Negative effective correlation from lattice relaxation: two electrons at an oxygen vacancy

Question. Two electrons in the same defect orbital repel each other. I want the condition under which the lattice around the defect nevertheless makes double occupation cheaper than two single occupations. I work it out for an oxygen vacancy in amorphous In₂O₃, treated as a model defect.

1. Premises and conventions

I let n = 0, 1, 2 count the electrons in one spatial orbital of the vacancy. Removing a neutral oxygen atom leaves two electrons behind, so in the ionic notation n = 2 is V_O⁰, n = 1 is V_O⁺ and n = 0 is V_O²⁺.

The lattice enters through one collective displacement Q. I put Q = 0 at the relaxed geometry of the empty vacancy and count the energy from there. My premises are:

(a) The orbital energy is linear in Q: ε − FQ. The direction of Q is chosen so that F > 0.
(b) The repulsion energy is U for two electrons and zero otherwise, thus U n(n − 1)/2, with U > 0 independent of Q.
(c) The elastic energy is KQ²/2, with K > 0 independent of n.
(d) The lattice reaches its energy minimum for each n.

The energy at a given n and Q is then

E(n,Q) = εn + U n(n − 1)/2 − nFQ + KQ²/2. (1)

The force on the coordinate is −∂E/∂Q = nF − KQ. Each electron therefore contributes the same push F, and the lattice answers with the restoring force −KQ.

2. Relaxation at fixed n

Setting the force to zero gives

Qₙ = nF/K. (2)

The second derivative of E with respect to Q is K > 0, so this is the minimum. I insert it into the two terms of (1) that contain Q:

−nF·(nF/K) + (K/2)(nF/K)² = −n²F²/K + ½n²F²/K = −½n²F²/K.

The relaxed energy is

Eₙ = εn + U n(n − 1)/2 − ½n²F²/K. (3)

The relaxation gain grows as n², because the force and the displacement both grow as n. To see what this does to the repulsion I write n² = n + n(n − 1) and collect terms:

Eₙ = n[ε − ½F²/K] + [U − F²/K] n(n − 1)/2. (4)

This has the form of the unrelaxed energy, with two replaced parameters. The one-electron level drops by ½F²/K, and the repulsion becomes

U_eff = U − F²/K. (5)

3. Check by the pair reaction

I can get the same quantity without regrouping. Take two identical vacancies, far enough apart that I set their interaction to zero, and move one electron between them:

V_O⁺ + V_O⁺ → V_O⁰ + V_O²⁺.

From (3), E₀ = 0, E₁ = ε − ½F²/K and E₂ = 2ε + U − 2F²/K. The reaction energy is

E₂ + E₀ − 2E₁ = U − 2F²/K + F²/K = U − F²/K = U_eff.

The bookkeeping is clear: the pair gains four units of ½F²/K, two separate electrons gain two units, and the surplus of two units is F²/K. The reaction releases energy when

F²/K > U. (6)

The order of operations matters. If I hold Q at one common value for all three occupations, the terms in ε, F and K cancel and

E(2,Q) + E(0,Q) − 2E(1,Q) = U.

The repulsion at fixed geometry is thus still positive. The negative sign in (5) comes from letting each charge state find its own geometry.

4. More than one coordinate

An amorphous site need not have any symmetry, so I check that a single Q has not been smuggled in as a restriction. Let q be a column of displacements, f the column of forces per electron, and 𝐊 a symmetric positive definite stiffness matrix. Completing the square gives

½ qᵀ𝐊q − n fᵀq = ½ (q − n𝐊⁻¹f)ᵀ 𝐊 (q − n𝐊⁻¹f) − ½ n² fᵀ𝐊⁻¹f.

The first term on the right is nonnegative and vanishes at q = n𝐊⁻¹f. The relaxation energy is again proportional to n², and F²/K is replaced by fᵀ𝐊⁻¹f:

U_eff = U − fᵀ𝐊⁻¹f.

The relaxed geometries for n = 0, 1, 2 lie on one straight line along 𝐊⁻¹f. Taking Q as the distance along that line returns (5).

5. What negative U_eff does to the charge states

Now let the vacancy exchange electrons with a reservoir at chemical potential μ. I compare Gₙ = Eₙ − nμ. The terms linear in n cancel in

G₁ − (G₀ + G₂)/2 = −U_eff/2. (7)

For U_eff < 0 the right side is positive. G₁ then lies above the mean of G₀ and G₂, hence above the smaller of them, at every μ. The singly occupied vacancy is never the ground state. The occupation jumps from 0 to 2 where G₀ = G₂, that is at

μ_p = E₂/2 = ε + U/2 − F²/K. (8)

The one-electron transition levels tell the same story:

μ(0/1) = E₁ − E₀ = ε − ½F²/K,
μ(1/2) = E₂ − E₁ = ε + U − (3/2)F²/K,
μ(1/2) − μ(0/1) = U_eff.

For U_eff > 0 there is a window of width U_eff in which n = 1 is the ground state. For U_eff < 0 the levels are in reversed order and the window is gone.

At temperature T, I treat Q classically. The Gaussian integral over Q is

∫ exp[−(KQ²/2 − nFQ)/(k_BT)] dQ = √(2πk_BT/K) · exp[½n²F²/(Kk_BT)],

taken over all Q. Its square-root factor is the same for every n and cancels from the probabilities, leaving the relaxed energies Eₙ. The spin degeneracies are 1, 2, 1 for n = 0, 1, 2, since two electrons in one orbital form a singlet. With s = μ − μ_p I have G₀ = 0, G₂/2 = −s and G₁ = −s − U_eff/2. The probability of single occupation follows:

p₁ = 2 exp(−G₁/k_BT) / [1 + 2 exp(−G₁/k_BT) + exp(−G₂/k_BT)]
= 1 / [1 + cosh(s/k_BT) · e^(−U_eff/(2k_BT))]. (9)

Since cosh has its minimum 1 at s = 0, p₁ is largest at μ = μ_p, where

p₁,max = 1 / [1 + e^(−U_eff/(2k_BT))]. (10)

6. The same algebra for two holes

Nothing in (1) to (6) uses the sign of the carrier. Take two neighbouring O²⁻ ions and let n count holes in their O–O antibonding orbital, with Q the shortening of the O–O distance. At n = 2 the pair is a peroxide ion, O₂²⁻. Under premises (a) to (d), with ε, U, F and K now belonging to the holes, peroxide formation is favoured over two separate single-hole centres when F²/K > U.

7. Numbers for the model vacancy

I assume four indium neighbours that move inwards by equal distances u as electrons are added. I normalise Q² as the sum of the four squared displacements, so u = Q/2. The assumed parameters are U = 0.5 eV, F = 3 eV/Å and K = 10 eV/Å². The results below belong to this model, not to a measured In₂O₃ film.

Relaxed displacement, from (2):
n = 1: Q₁ = 0.300 Å, so each neighbour moves 0.150 Å.
n = 2: Q₂ = 0.600 Å, so each neighbour moves 0.300 Å.

Relaxed energy, from (3):
E₁ − ε = −0.450 eV.
E₂ − 2ε = −1.30 eV.

Effective correlation, from (5):
F²/K = 0.900 eV, which exceeds U.
U_eff = −0.400 eV.

Two singly occupied model vacancies therefore release 0.400 eV when they turn into one doubly occupied and one empty vacancy. At the same U and K, the sign changes at F = √(KU) = 2.24 eV/Å, and the assumed F lies above this threshold.

Q is the horizontal axis of the figure, which shows E(n,Q) − nμ_p for the three occupations, with μ_p from (8) and with U = 0.5 eV, F = 3 eV/Å and K = 10 eV/Å² held fixed. The minima for n = 0 and n = 2 are equally deep, while the minimum for n = 1 lies 0.200 eV higher. At any common Q, however, the n = 1 curve lies below the mean of the other two, by U/2.

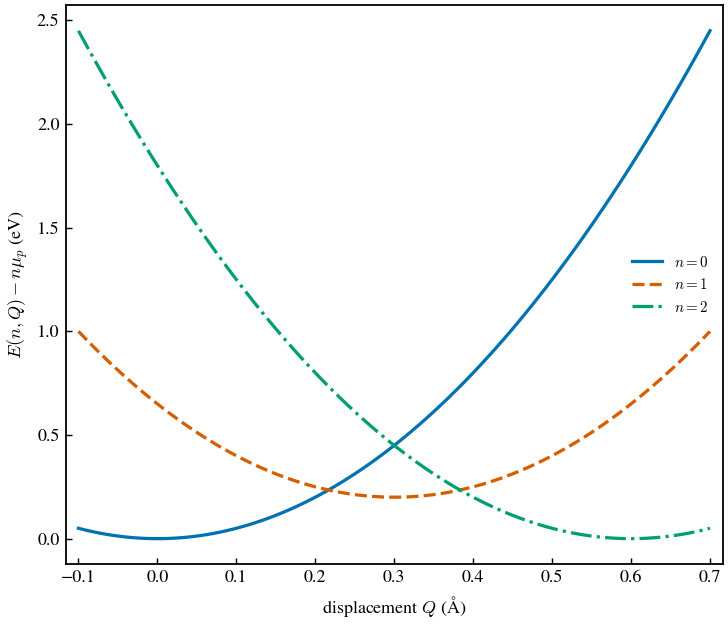

The pair level (8) sits at μ_p − ε = −0.650 eV. At T = 300 K, equation (10) gives p₁,max = 4.36 × 10⁻⁴. So even at the most favourable chemical potential, less than one in a hundred of these model vacancies holds a single electron: the electrons sit there in pairs, although their repulsion at fixed geometry is still +0.5 eV.